\section*{Worked problem: melt threshold of a preheated semiconductor under a rectangular laser pulse}

\subsection*{Statement}

A model semiconductor wafer is preheated to a uniform temperature $T_0=700\ \mathrm{K}$. A laser pulse of vacuum wavelength $\lambda=308\ \mathrm{nm}$ arrives from vacuum at normal incidence. Its irradiance is constant for a time $\tau=150\ \mathrm{ns}$ and zero otherwise.

Assumed parameters of the model, all independent of temperature:
\begin{itemize}
\item melting temperature $T_m=1700\ \mathrm{K}$
\item thermal conductivity $K=30\ \mathrm{W\,m^{-1}\,K^{-1}}$
\item heat capacity per volume $\rho c=2.2\ \mathrm{J\,cm^{-3}\,K^{-1}}$
\item complex refractive index $n+i\kappa$ with $n=5$ and $\kappa=3.5$
\end{itemize}

Premises:
\begin{itemize}
\item The beam is uniform and wide, so heat flows along the depth $z$ alone.
\item The wafer fills the half-space $z>0$ and loses no heat through its surface.
\item Absorbed light turns into heat at once, where it is absorbed.
\end{itemize}

The fluence $F$ is the incident energy per area. The threshold $F_{\mathrm{th}}$ is the fluence at which the peak surface temperature equals $T_m$. The latent heat does not enter, since no layer has yet melted.

\begin{enumerate}
\item[(a)] Derive $F_{\mathrm{th}}$ for absorption at the surface.
\item[(b)] Evaluate it.
\item[(c)] Bound the error made by neglecting the absorption depth.
\item[(d)] A pulse of the same length carries $F=0.9\ \mathrm{J\,cm^{-2}}$. When does melting begin?
\item[(e)] How does the threshold change if the pulse is four times as long, or if the wafer starts at $300\ \mathrm{K}$?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Formula.}
Let $\theta=T-T_0$ and $D=K/(\rho c)$. Below melting and while no heat is being released,
\begin{equation}
\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial z^2},
\qquad
\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=0 .
\end{equation}
An energy per area $q$, released at the surface at time zero, gives after a time $s$
\begin{equation}
\theta(z,s)=\frac{q}{\rho c}\,\frac{e^{-z^2/(4Ds)}}{\sqrt{\pi D s}} .
\end{equation}
This solves the heat equation, has zero slope at $z=0$, and satisfies $\rho c\int_0^\infty\theta\,dz=q$.

With reflectivity $R$, the absorbed irradiance is $I_a=(1-R)F/\tau$. Each interval $ds$ contributes $q=I_a\,ds$. For $t\le\tau$ the surface rise is therefore
\begin{equation}
\theta(0,t)=\frac{I_a}{\rho c}\int_0^t\frac{ds}{\sqrt{\pi D s}}
=\frac{2I_a}{\rho c}\sqrt{\frac{t}{\pi D}}
=2I_a\sqrt{\frac{t}{\pi K\rho c}} .
\end{equation}
The last step uses $\rho c\sqrt{D}=\sqrt{K\rho c}$.

For $t>\tau$ the rise is proportional to
\begin{equation}
\sqrt t-\sqrt{t-\tau}=\frac{\tau}{\sqrt t+\sqrt{t-\tau}},
\end{equation}
which falls with $t$. The peak thus lies at $t=\tau$. The kernel decreases with $z$, so the surface is the hottest plane. Setting $\theta(0,\tau)=T_m-T_0$ gives
\begin{equation}
\boxed{F_{\mathrm{th}}=\frac{(T_m-T_0)\sqrt{\pi K\rho c\,\tau}}{2(1-R)}}
\end{equation}

\paragraph{(b) Numbers.}
The Fresnel formula at normal incidence gives
\begin{equation}
R=\frac{(n-1)^2+\kappa^2}{(n+1)^2+\kappa^2}=0.585.
\end{equation}
The thermal factor is
\begin{equation}
\begin{aligned}
\sqrt{\pi K\rho c\,\tau}
&=\sqrt{\pi\,(30\ \mathrm{W\,m^{-1}K^{-1}})(2.2\ \mathrm{J\,cm^{-3}K^{-1}})(150\ \mathrm{ns})}\\
&=5.58\ \mathrm{J\,m^{-2}\,K^{-1}} .
\end{aligned}
\end{equation}
The absorbed fluence at threshold follows:
\begin{equation}
\begin{aligned}
(1-R)F_{\mathrm{th}}
&=\tfrac12\,(1700-700)\ \mathrm{K}\times 5.58\ \mathrm{J\,m^{-2}\,K^{-1}}\\
&=0.279\ \mathrm{J\,cm^{-2}} .
\end{aligned}
\end{equation}
Division by $1-R=0.415$ gives the incident threshold
\begin{equation}
F_{\mathrm{th}}=0.673\ \mathrm{J\,cm^{-2}} .
\end{equation}

\paragraph{(c) Absorption depth.}
The light intensity in the wafer decays as $e^{-z/d}$ with
\begin{equation}
d=\frac{\lambda}{4\pi\kappa}
=\frac{308\ \mathrm{nm}}{4\pi\times 3.5}
=7.00\ \mathrm{nm}.
\end{equation}
The heat diffusion length, here defined as $\sqrt{D\tau}$, follows from $D=0.136\ \mathrm{cm^2\,s^{-1}}$:
\begin{equation}
\sqrt{D\tau}=1.43\ \mathrm{\mu m},
\qquad
X=\frac{\sqrt{D\tau}}{d}=204.
\end{equation}

Heat released at depth $z'$ acts on the surface through the same kernel with $z=z'$: the source and its mirror image each supply half. Weighting with $e^{-z'/d}/d$ gives
\begin{equation}
\int_0^\infty\frac{e^{-z'/d}}{d}\,
\frac{e^{-z'^2/(4Ds)}}{\sqrt{\pi Ds}}\,dz'
=\frac1d\,E\!\left(\frac{\sqrt{Ds}}{d}\right),
\qquad E(x)=e^{x^2}\operatorname{erfc}x .
\end{equation}
The form
\begin{equation}
E(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-p^2-2xp}\,dp
\end{equation}
shows that $E$ falls with $x$ and that $0<E(x)<1$ for $x>0$. The surface temperature hence still peaks at $t=\tau$.

With $u=Ds/d^2$, integration over the pulse gives
\begin{equation}
\theta(0,\tau)=\frac{I_a d}{K}\int_0^{X^2}E(\sqrt u)\,du
=\frac{I_a d}{K}\left[\frac{2X}{\sqrt\pi}-1+E(X)\right].
\end{equation}
The threshold with finite depth is therefore
\begin{equation}
F_d=\frac{F_{\mathrm{th}}}{1-\dfrac{\sqrt\pi}{2X}\,[1-E(X)]} .
\end{equation}
Since $0<E(X)<1$ and $\sqrt\pi/(2X)=0.00434<1$,
\begin{equation}
0<\frac{F_d}{F_{\mathrm{th}}}-1<\frac{\sqrt\pi/(2X)}{1-\sqrt\pi/(2X)}
=0.436\ \text{percent}.
\end{equation}
Finite depth raises the threshold, here by less than one percent. As $X\to\infty$, $F_d/F_{\mathrm{th}}\to1$, which recovers the boxed formula.

In the opposite limit $X\to0$ the bracket in $\theta(0,\tau)$ tends to $X^2$, and
\begin{equation}
F_d\to\frac{\rho c\,d\,(T_m-T_0)}{1-R},
\end{equation}
independent of $\tau$. The square-root dependence on pulse length thus belongs to $d\ll\sqrt{D\tau}$.

The finite-depth threshold $F_d$ is compared with the surface formula $F_{\mathrm{th}}$ and the limit $X\to0$ as the pulse length varies, with $T_0=700\ \mathrm{K}$ and the other parameters of the model held fixed. The two limiting lines cross at $\tau=0.00458\ \mathrm{ns}$; $F_d$ lies above both there, approaching the constant limit for shorter pulses and the square-root law for longer ones. At the given pulse length of $150\ \mathrm{ns}$, $F_d$ and $F_{\mathrm{th}}$ are nearly indistinguishable.

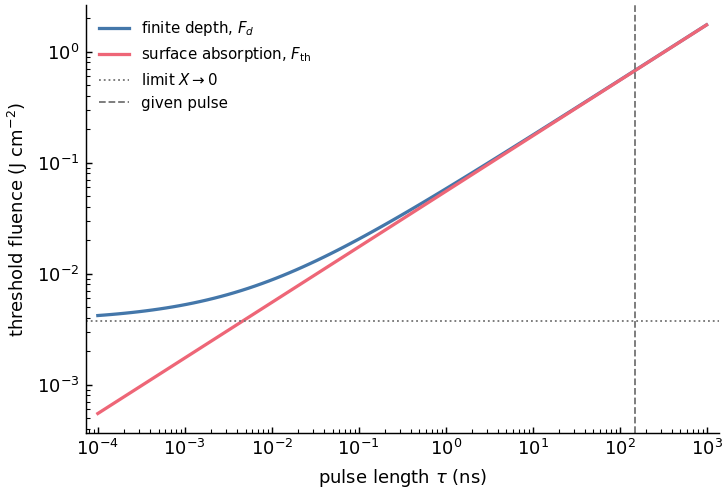

\paragraph{(d) Onset of melting.}
The given fluence exceeds $F_{\mathrm{th}}$, so the surface reaches $T_m$ during the pulse. Up to that moment $t_m$ the result of (a) holds:
\begin{equation}
T_m-T_0=\frac{2(1-R)F}{\tau}\sqrt{\frac{t_m}{\pi K\rho c}}
\quad\Longrightarrow\quad
t_m=\tau\left(\frac{F_{\mathrm{th}}}{F}\right)^2 .
\end{equation}
Hence
\begin{equation}
t_m=150\ \mathrm{ns}\times
\left(\frac{0.673\ \mathrm{J\,cm^{-2}}}{0.9\ \mathrm{J\,cm^{-2}}}\right)^2
=83.8\ \mathrm{ns}.
\end{equation}

\paragraph{(e) Pulse length and preheating.}
With all other parameters fixed, $F_{\mathrm{th}}\propto\sqrt\tau$. A pulse of $600\ \mathrm{ns}$ doubles the threshold to $1.35\ \mathrm{J\,cm^{-2}}$. The threshold irradiance $F_{\mathrm{th}}/\tau\propto\tau^{-1/2}$ is halved.

The threshold is linear in $T_m-T_0$. For a start at $300\ \mathrm{K}$ and the original pulse length,
\begin{equation}
\begin{aligned}
F_{\mathrm{th}}'
&=\frac{(1700-300)\ \mathrm{K}}{(1700-700)\ \mathrm{K}}
\times 0.673\ \mathrm{J\,cm^{-2}}\\
&=0.942\ \mathrm{J\,cm^{-2}} .
\end{aligned}
\end{equation}
This exceeds the fluence of part (d). In the model, that pulse melts the surface of the preheated wafer and leaves the colder one solid.